# Second-order hyperfine shifts that imitate the constants A and B

The magnetic-dipole hyperfine interaction couples an electronic level of angular momentum $J$ to neighbouring levels with $J\pm1$. The resulting second-order shift depends on the total angular momentum in the same way as a constant plus a first-order dipole splitting plus a first-order quadrupole splitting. A fit therefore absorbs it into the centroid, the dipole constant $A$ and the quadrupole constant $B$. We derive the three corrections for arbitrary angular momenta and evaluate them for a model of the 1s2p $^3P$ levels of Li$^+$.

## 1. Premises and conventions

Angular momenta are in units of $\hbar$. Energies are divided by Planck's constant, so they are frequencies. The electronic angular momentum $\mathbf J$ and the nuclear spin $\mathbf I$ couple to $\mathbf F=\mathbf J+\mathbf I$. The coupled states are $|JIFM\rangle$, where $F$ runs from $|I-J|$ to $I+J$ in unit steps and $M$ is its projection.

The derivation rests on four premises.

1. The electronic states are those of one fine-structure multiplet, in which each value of $J$ occurs once. Their energies $E_J$ are distinct, and there is no external field.
2. The nucleus stays in one state of spin $I\ge 1/2$. The dipole interaction is $H_1=\mathbf I\cdot\mathbf T$, where $\mathbf T$ is a Hermitian vector operator that acts on the electrons.
3. The quadrupole interaction $H_2$ is the scalar product of a nuclear and an electronic tensor operator, each of rank 2.
4. The matrix elements of $H_1$ and $H_2$ are small compared with the intervals between the $E_J$. We keep $H_1$ to second order and $H_2$ to first order, and we drop products of $H_1$ with $H_2$.

A tensor operator of rank $k$ is a set of $2k+1$ operators $T^{(k)}_\mu$ that transform under rotations like the states of angular momentum $k$. A scalar has rank 0, a vector has rank 1, and a symmetric traceless Cartesian tensor has rank 2. We use the Wigner–Eckart theorem in the convention

$$\langle Jm|T^{(k)}_\mu|J'm'\rangle=(-1)^{J-m}\begin{pmatrix}J&k&J'\\-m&\mu&m'\end{pmatrix}\langle J\|T^{(k)}\|J'\rangle . \tag{1}$$

The array in parentheses is a 3j symbol, which carries the whole dependence on the projections. The last factor is the reduced matrix element, which is independent of them. In this convention $\langle I\|\mathbf I\|I\rangle=\sqrt{I(I+1)(2I+1)}$.

Two consequences of Eq. (1) are needed. First, the 3j symbol vanishes unless $J$, $k$ and $J'$ satisfy the triangle rule $|J-J'|\le k\le J+J'$, so $\mathbf T$ connects $J$ with $J-1$, $J$ and $J+1$. Second, within one level, any two tensor operators of the same rank have proportional matrices.

## 2. First order: the functions that A and B multiply

Squaring $\mathbf F=\mathbf J+\mathbf I$ shows that the operator $\mathbf I\cdot\mathbf J$ has the eigenvalue

$$x=\tfrac12\left[F(F+1)-I(I+1)-J(J+1)\right]. \tag{2}$$

Within level $J$ the vector $\mathbf T$ is proportional to $\mathbf J$, so we may replace it by $A_J\mathbf J$. Taking the scalar product with $\mathbf J$ fixes the constant and gives the first-order dipole energy:

$$A_J=\frac{\langle\mathbf J\cdot\mathbf T\rangle}{J(J+1)},\qquad \langle H_1\rangle=A_J\,x . \tag{3}$$

To find the rank-2 function, split a product of two Cartesian components of $\mathbf I$ into its trace, its antisymmetric part and its symmetric traceless part $I^{(2)}_{\alpha\beta}$. The commutation rule $[I_\alpha,I_\beta]=i\sum_\gamma\epsilon_{\alpha\beta\gamma}I_\gamma$ fixes the antisymmetric part:

$$I_\alpha I_\beta=\tfrac13I(I+1)\,\delta_{\alpha\beta}+\tfrac i2\sum_\gamma\epsilon_{\alpha\beta\gamma}I_\gamma+I^{(2)}_{\alpha\beta}.$$

The three terms have ranks 0, 1 and 2, and $J_\alpha J_\beta$ splits in the same way. Insert both splittings into $(\mathbf I\cdot\mathbf J)^2=\sum_{\alpha\beta}I_\alpha I_\beta J_\alpha J_\beta$. Cross terms vanish in the sum, because the three parts are mutually orthogonal as $3\times3$ arrays. The remaining sums are $\sum_{\alpha\beta}\delta_{\alpha\beta}\delta_{\alpha\beta}=3$ and $\sum_{\alpha\beta}\epsilon_{\alpha\beta\gamma}\epsilon_{\alpha\beta\gamma'}=2\delta_{\gamma\gamma'}$, which give

$$x^2=\tfrac13I(I+1)J(J+1)-\tfrac12x+\tfrac13Q . \tag{4}$$

Here $Q$ is the eigenvalue of $3\sum_{\alpha\beta}I^{(2)}_{\alpha\beta}J^{(2)}_{\alpha\beta}$. Solving Eq. (4) for it gives

$$Q=3x^2+\tfrac32x-I(I+1)J(J+1).$$

By the Wigner–Eckart theorem, the two tensors in $H_2$ are proportional to $I^{(2)}$ and $J^{(2)}$ within a level. The first-order quadrupole energy is therefore proportional to $Q$. We define $B_J$ by

$$\langle H_2\rangle=B_J\,q,\qquad q=\frac{Q}{2I(2I-1)J(2J-1)}, \tag{5}$$

a normalisation that makes $q=1/4$ at $F=I+J$. If $I$ or $J$ is less than 1, the triangle rule forbids a rank-2 operator within the level, so $Q=0$ and the $B$ term is absent. If $J=0$, then $x=0$ and the $A$ term is absent as well.

### The fit

Let $W_F$ be the energy of a hyperfine level measured from $E_J$. The fit function is

$$W_F=C+A\,x+B\,q . \tag{6}$$

At first order its constants are $C=0$, $A=A_J$ and $B=B_J$.

Define an average over the level in which each $F$ is weighted by its number of states:

$$\overline f=\frac{\sum_F(2F+1)f_F}{(2I+1)(2J+1)} .$$

The numerator is a trace over all states of the level. In the uncoupled basis, the trace of each term factorises into a nuclear trace and an electronic trace. A trace is unchanged by rotations, so it picks out the rank-0 part of an operator. Neither $I_\alpha$ nor $I^{(2)}_{\alpha\beta}$ has such a part, and their product contains ranks 1, 2 and 3. It follows that $\overline x=\overline q=\overline{xq}=0$.

The functions $1$, $x$ and $q$ are thus orthogonal, and a least-squares fit with weights $2F+1$ returns

$$C=\overline W,\qquad A=\frac{\overline{xW}}{\overline{x^2}},\qquad B=\frac{\overline{qW}}{\overline{q^2}} . \tag{7}$$

These are the rank-0, rank-1 and rank-2 parts of the level pattern, and $C$ is its centroid.

## 3. The matrix element between J and J − 1

The operator $H_1$ is a scalar under joint rotations of electrons and nucleus. It therefore conserves $F$ and $M$, and its matrix elements do not depend on $M$. Racah's formula for the scalar product of two tensors acting on separate parts of a system gives

$$\langle JIFM|H_1|J'IFM\rangle=(-1)^{J'+I+F}\begin{Bmatrix}F&I&J\\1&J'&I\end{Bmatrix}\sqrt{I(I+1)(2I+1)}\;\langle J\|\mathbf T\|J'\rangle . \tag{8}$$

The array in braces is a 6j symbol. Apart from the phase, it holds the whole dependence on $F$, and we need it for $J'=J-1$.

Racah's sum for a 6j symbol is

$$\begin{Bmatrix}j_1&j_2&j_3\\j_4&j_5&j_6\end{Bmatrix}=\Delta_1\Delta_2\Delta_3\Delta_4\sum_z\frac{(-1)^z\,(z+1)!}{\prod_{n=1}^4(z-t_n)!\,\prod_{n=1}^3(p_n-z)!} .$$

The $t_n$ are the sums of the four triads $(j_1,j_2,j_3)$, $(j_1,j_5,j_6)$, $(j_4,j_2,j_6)$ and $(j_4,j_5,j_3)$. Each $p_n$ is the sum of the four entries in two of the three columns. The integer $z$ takes the values for which no factorial has a negative argument. Each triad contributes one factor $\Delta_n$, given for the first triad by

$$\Delta_1^2=\frac{(j_1+j_2-j_3)!\,(j_1-j_2+j_3)!\,(-j_1+j_2+j_3)!}{(j_1+j_2+j_3+1)!} .$$

Take an $F$ that occurs in both levels, and introduce the integers

$$s=F+I+J,\qquad u=I+J-F,\qquad v=F+J-I,\qquad w=F+I-J .$$

For $J'=J-1$ the triad sums are $s$, $s-1$, $2I+1$ and $2J$. The column sums $p_n$ are $s$, $s+1$ and $2I+2J-1$. The first triad requires $z\ge s$, and the first column sum requires $z\le s$. The sum thus reduces to its single term with $z=s$:

$$\frac{(-1)^s\,(s+1)!}{(u-1)!\,(v-1)!\,w!} .$$

The four triad factors are

$$\Delta_1^2=\frac{u!\,v!\,w!}{(s+1)!},\qquad \Delta_2^2=\frac{(u-1)!\,(v-1)!\,(w+1)!}{s!},$$

$$\Delta_3^2=\frac{1}{2I(2I+1)(2I+2)},\qquad \Delta_4^2=\frac{2}{(2J-1)\,2J\,(2J+1)} .$$

When the squared term is multiplied by $\Delta_1^2\Delta_2^2$, the factorials cancel down to $(s+1)\,u\,v\,(w+1)$. We call this product $P_J(F)$. Pairing $s+1$ with $w+1$, and $u$ with $v$, gives two differences of squares:

$$P_J(F)=\left[(F+I+1)^2-J^2\right]\left[J^2-(F-I)^2\right]. \tag{9}$$

Including $\Delta_3^2\Delta_4^2$ completes the symbol:

$$\begin{Bmatrix}F&I&J\\1&J-1&I\end{Bmatrix}^2=\frac{P_J(F)}{4\,I(I+1)(2I+1)\,J(2J-1)(2J+1)} . \tag{10}$$

The factor $I(I+1)(2I+1)$ cancels against the square of the nuclear reduced matrix element in Eq. (8). The squared coupling is therefore

$$\left|\langle JIFM|H_1|J-1,IFM\rangle\right|^2=\tfrac14\,\tau_J\,P_J(F),\qquad \tau_J=\frac{|\langle J\|\mathbf T\|J-1\rangle|^2}{J(2J-1)(2J+1)} . \tag{11}$$

The constant $\tau_J$ is non-negative and independent of $F$.

A value of $F$ that occurs in one of the two levels and not in the other has no coupling. There are three such cases: $F=I+J$; $F=I-J$ when $J\le I$; and $F=J-I-1$ when $J\ge I+1$. They give $u=0$, $v=0$ and $w+1=0$ respectively. Since $P_J$ vanishes in each case, Eq. (11) holds for every $F$ of either level.

## 4. The second-order shift is quadratic in F(F+1)

Each pair $(F,M)$ occurs once in a level, and $H_1$ conserves both numbers. Non-degenerate perturbation theory therefore applies separately to each pair. The second-order shift is the sum, over the partner states, of the squared coupling divided by the energy difference.

The partners lie in levels $J-1$ and $J+1$. Because $H_1$ is Hermitian, the squared coupling to $J+1$ is Eq. (11) with $J$ replaced by $J+1$. Hence

$$W_F^{(2)}=\tfrac14\,g_-\,P_J(F)+\tfrac14\,g_+\,P_{J+1}(F), \tag{12}$$

$$g_-=\frac{\tau_J}{E_J-E_{J-1}},\qquad g_+=\frac{\tau_{J+1}}{E_J-E_{J+1}} . \tag{13}$$

If a partner level does not exist, its $g$ is zero. A partner of lower energy has a positive $g$ and pushes the hyperfine levels up, and a partner of higher energy pushes them down.

To expose the dependence on $F(F+1)$, pair the four factors of $P_J$ differently and use Eq. (2):

$$(s+1)\,u=(I+J)(I+J+1)-F(F+1)=2(IJ-x),$$

$$v\,(w+1)=F(F+1)-(J-I)(J-I-1)=2\left[x+J(I+1)\right].$$

Each pair is linear in $F(F+1)$, so their product is quadratic:

$$\tfrac14P_J=(IJ-x)\left[x+J(I+1)\right]=J^2I(I+1)-Jx-x^2 . \tag{14}$$

For the other partner, replace $J$ by $J+1$ in the factored form. By Eq. (2), this also replaces $x$ by $x-(J+1)$ at the same $F$. In terms of the $x$ of level $J$ the result is

$$\tfrac14P_{J+1}=\left[(I+1)(J+1)-x\right]\left[x+I(J+1)\right]=(J+1)^2I(I+1)+(J+1)x-x^2 . \tag{15}$$

## 5. Splitting the shift into ranks 0, 1 and 2

Equation (4) shows that $x^2$ contains all three ranks. Substitute it into Eq. (14). The constant becomes $I(I+1)\left[J^2-\tfrac13J(J+1)\right]$, and the coefficient of $x$ becomes $-J+\tfrac12$:

$$\tfrac14P_J=\tfrac13I(I+1)\,J(2J-1)-\tfrac12(2J-1)\,x-\tfrac13Q .$$

In Eq. (15) the constant becomes $I(I+1)\left[(J+1)^2-\tfrac13J(J+1)\right]$, and the coefficient of $x$ becomes $J+1+\tfrac12$:

$$\tfrac14P_{J+1}=\tfrac13I(I+1)\,(J+1)(2J+3)+\tfrac12(2J+3)\,x-\tfrac13Q .$$

Insert both expressions into Eq. (12), and write $Q$ in terms of $q$ with Eq. (5). The shift takes the form of the fit function:

$$W_F^{(2)}=\delta C+\delta A\,x+\delta B\,q , \tag{16}$$

with

$$\delta C=\tfrac13I(I+1)\left[J(2J-1)\,g_-+(J+1)(2J+3)\,g_+\right], \tag{17}$$

$$\delta A=\tfrac12\left[-(2J-1)\,g_-+(2J+3)\,g_+\right], \tag{18}$$

$$\delta B=-\tfrac23\,I(2I-1)\,J(2J-1)\,(g_-+g_+) . \tag{19}$$

Adding the first-order energies gives the constants that a fit returns under premises 1 to 4:

$$C=\delta C,\qquad A=A_J+\delta A,\qquad B=B_J+\delta B . \tag{20}$$

Four consequences follow.

**The fit residual does not reveal the mixing.** Equation (16) lies within the family of Eq. (6). To this order the residual is zero, even when there are more hyperfine levels than fitted constants. Recovering $A_J$ and $B_J$ from the splittings of one level therefore needs $g_-$ and $g_+$ as separate input.

**A dipole interaction produces an apparent quadrupole constant.** Equation (19) contains no matrix element of $H_2$. For $I\ge1$ and $J\ge1$, a coupled partner of lower energy contributes negatively to $B$, and one of higher energy contributes positively.

**The corrections scale as the square of the dipole coupling.** Multiplying $\mathbf T$ by a factor $\lambda$ multiplies $A_J$ by $\lambda$ and leaves $B_J$ unchanged. It multiplies $\delta C$, $\delta A$ and $\delta B$ by $\lambda^2$.

**The weighted centroid of the multiplet stays fixed.** By Eq. (17), the coupling between $J$ and $J-1$ contributes $\tfrac13I(I+1)J(2J-1)(2J+1)\,\tau_J/(E_J-E_{J-1})$ to $(2J+1)\,\delta C$ of level $J$. It contributes the opposite amount to $(2J-1)\,\delta C$ of level $J-1$. The sum of $(2J+1)\,\delta C$ over the multiplet is therefore zero.

## 6. Illustration: a model of the Li⁺ 1s2p ³P levels

### The model

We describe the $^3P$ term in pure $LS$ coupling. The orbital angular momentum $L=1$ and the electron spin $S=1$ couple to $J=0$, 1 and 2. As the dipole interaction we take a contact term $a_{1s}\,\mathbf I\cdot\mathbf s_1$, where $\mathbf s_1$ is the spin of the 1s electron. Triplet states are symmetric under exchange of the two spins, so $\mathbf s_1$ acts among them as $\mathbf S/2$. Hence $\mathbf T=a\mathbf S$ with $a=a_{1s}/2$.

We set $H_2=0$, so any fitted $B$ comes from dipole mixing. The following parameters are assumed, and all numbers below belong to this model:

- nuclear spin $I$ = 1.5;
- contact constant $a$ = 8 GHz;
- interval $D_2=E_2-E_1$ = 60 GHz;
- interval $D_0=E_0-E_1$ = 150 GHz.

### Matrix elements

With $L=S$, the identity $\mathbf J\cdot\mathbf S=\tfrac12[J(J+1)+S(S+1)-L(L+1)]$ reduces to $\tfrac12J(J+1)$. Equation (3) then gives $A_1=A_2=a/2$, which is 4000.0 MHz.

For the off-diagonal elements we use Racah's formula for an operator that acts on one part of a coupled system:

$$|\langle J\|\mathbf S\|J-1\rangle|^2=(2J-1)(2J+1)\,S(S+1)(2S+1)\begin{Bmatrix}L&S&J\\1&J-1&S\end{Bmatrix}^2 .$$

This is the 6j symbol of Eq. (10), with $L$ in place of $F$ and $S$ in place of $I$. Therefore

$$|\langle J\|\mathbf S\|J-1\rangle|^2=\frac{\left[(L+S+1)^2-J^2\right]\left[J^2-(L-S)^2\right]}{4J}=\frac{J(9-J^2)}{4} .$$

The values are 2 for $J=1$ and $5/2$ for $J=2$. Equation (11) turns them into $\tau_1=2a^2/3$ and $\tau_2=a^2/12$, and Eq. (13) gives

$$J=2:\quad g_-=\frac{a^2}{12D_2};\qquad J=0:\quad g_+=\frac{2a^2}{3D_0};$$

$$J=1:\quad g_-=-\frac{2a^2}{3D_0},\qquad g_+=-\frac{a^2}{12D_2} .$$

The largest ratio of an off-diagonal element to its fine-structure interval is 0.153, and it occurs between $J=2$ and $J=1$ at $F=5/2$.

### Shifts and fitted constants

Equations (2), (5) and (12) give the following values.

| $J$ | $F$ | $x$ | $q$ | $W_F^{(2)}$ (MHz) |
|---|---|---|---|---|
| 2 | 7/2 | 3.0 | 0.250 | 0 |
| 2 | 5/2 | -0.5 | -0.625 | 1400.0 |
| 2 | 3/2 | -3.0 | 0 | 1066.7 |
| 2 | 1/2 | -4.5 | 0.875 | 333.3 |
| 1 | 5/2 | 1.5 | 0.250 | -1400.0 |
| 1 | 3/2 | -1.0 | -1.000 | -2133.3 |
| 1 | 1/2 | -2.5 | 1.250 | -333.3 |
| 0 | 3/2 | 0 | absent | 1066.7 |

For $I=3/2$, Eqs. (17) to (19) give for the level $J=2$

$$\delta C=\frac{5a^2}{8D_2},\qquad \delta A=-\frac{a^2}{8D_2},\qquad \delta B=-\frac{a^2}{D_2} .$$

At $F=7/2$ these combine to $\delta C+3\,\delta A+\delta B/4=0$, as required for a state that has no partner. For the level $J=1$ both partners contribute:

$$\delta A=\frac{a^2}{3D_0}-\frac{5a^2}{24D_2},\qquad \delta B=\frac{4a^2}{3D_0}+\frac{a^2}{6D_2} .$$

### Check by diagonalisation

The same model can be solved without 6j symbols. The operator $Y=\mathbf L\cdot\mathbf S$ has the eigenvalues $-2$, $-1$ and $1$ for $J=0$, 1 and 2. With $E_1$ as the zero of energy, the Hamiltonian is therefore

$$H=\tfrac16D_2\,(Y+2)(Y+1)+\tfrac13D_0\,(Y^2-1)+a\,\mathbf I\cdot\mathbf S .$$

We diagonalise its $36\times36$ matrix in the basis of the projections of $\mathbf L$, $\mathbf S$ and $\mathbf I$. The multiplicity $2F+1$ of each eigenvalue identifies $F$, and the nearest $E_J$ identifies $J$. Equation (7) then gives the fitted constants, from which we subtract the first-order values.

To isolate the second order, we repeat the calculation with $a$ divided by $n$ = 100 and multiply the corrections by $n^2$. This leaves second-order terms unchanged and divides third-order terms by $n$.

| Level | Correction | Eqs. (17)–(19) (MHz) | Diagonalisation at $a/n$, times $n^2$ (MHz) | Diagonalisation at $a$ (MHz) |
|---|---|---|---|---|
| $^3P_2$ | $\delta C$ | 666.7 | 667.6 | 742.4 |
| $^3P_2$ | $\delta A$ | -133.3 | -133.5 | -147.8 |
| $^3P_2$ | $\delta B$ | -1066.7 | -1068.1 | -1191.4 |
| $^3P_1$ | $\delta C$ | -1466.7 | -1468.1 | -1582.7 |
| $^3P_1$ | $\delta A$ | -80.0 | -80.3 | -112.8 |
| $^3P_1$ | $\delta B$ | 746.7 | 746.8 | 735.1 |
| $^3P_0$ | $\delta C$ | 1066.7 | 1066.4 | 1036.2 |

The rescaled diagonalisation agrees with Eqs. (17) to (19) within one percent in every row. The last column differs from the formulas by the terms of third and higher order in $a$.

The second-order $\delta B$ of Eq. (19) is compared in the figure with the fit to the diagonalised levels as $a$ varies, with $I$ = 1.5, $D_2$ = 60 GHz and $D_0$ = 150 GHz held fixed. For small $a$ the two coincide and grow in magnitude as $a^2$, with opposite signs for $^3P_1$ and $^3P_2$. At the marked value $a$ = 8 GHz, the higher orders increase the magnitude by 12 percent for $^3P_2$ and reduce it by 1.5 percent for $^3P_1$.

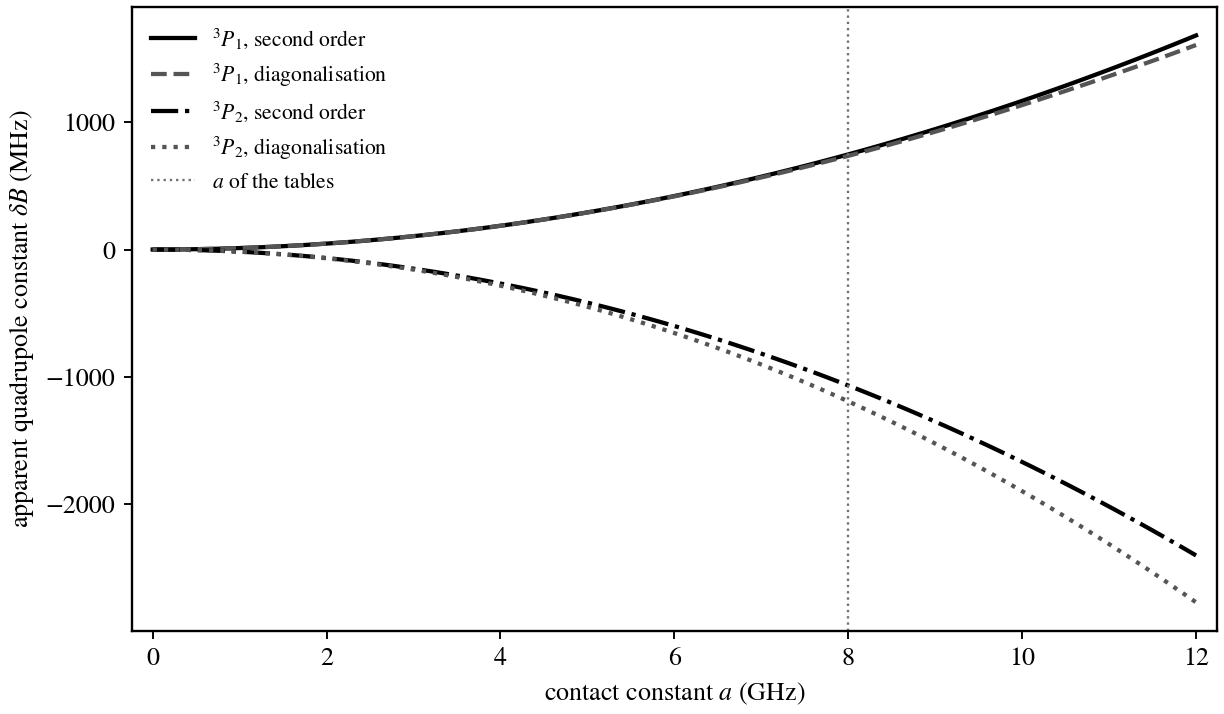

To second order, a fit to the model's $^3P_2$ level returns $A$ = 3866.7 MHz in place of 4000.0 MHz, and $B$ = -1066.7 MHz in place of zero. For $^3P_1$ it returns $A$ = 3920.0 MHz and $B$ = 746.7 MHz. The two apparent quadrupole constants have opposite signs, because the partner of $^3P_2$ lies below it and both partners of $^3P_1$ lie above it.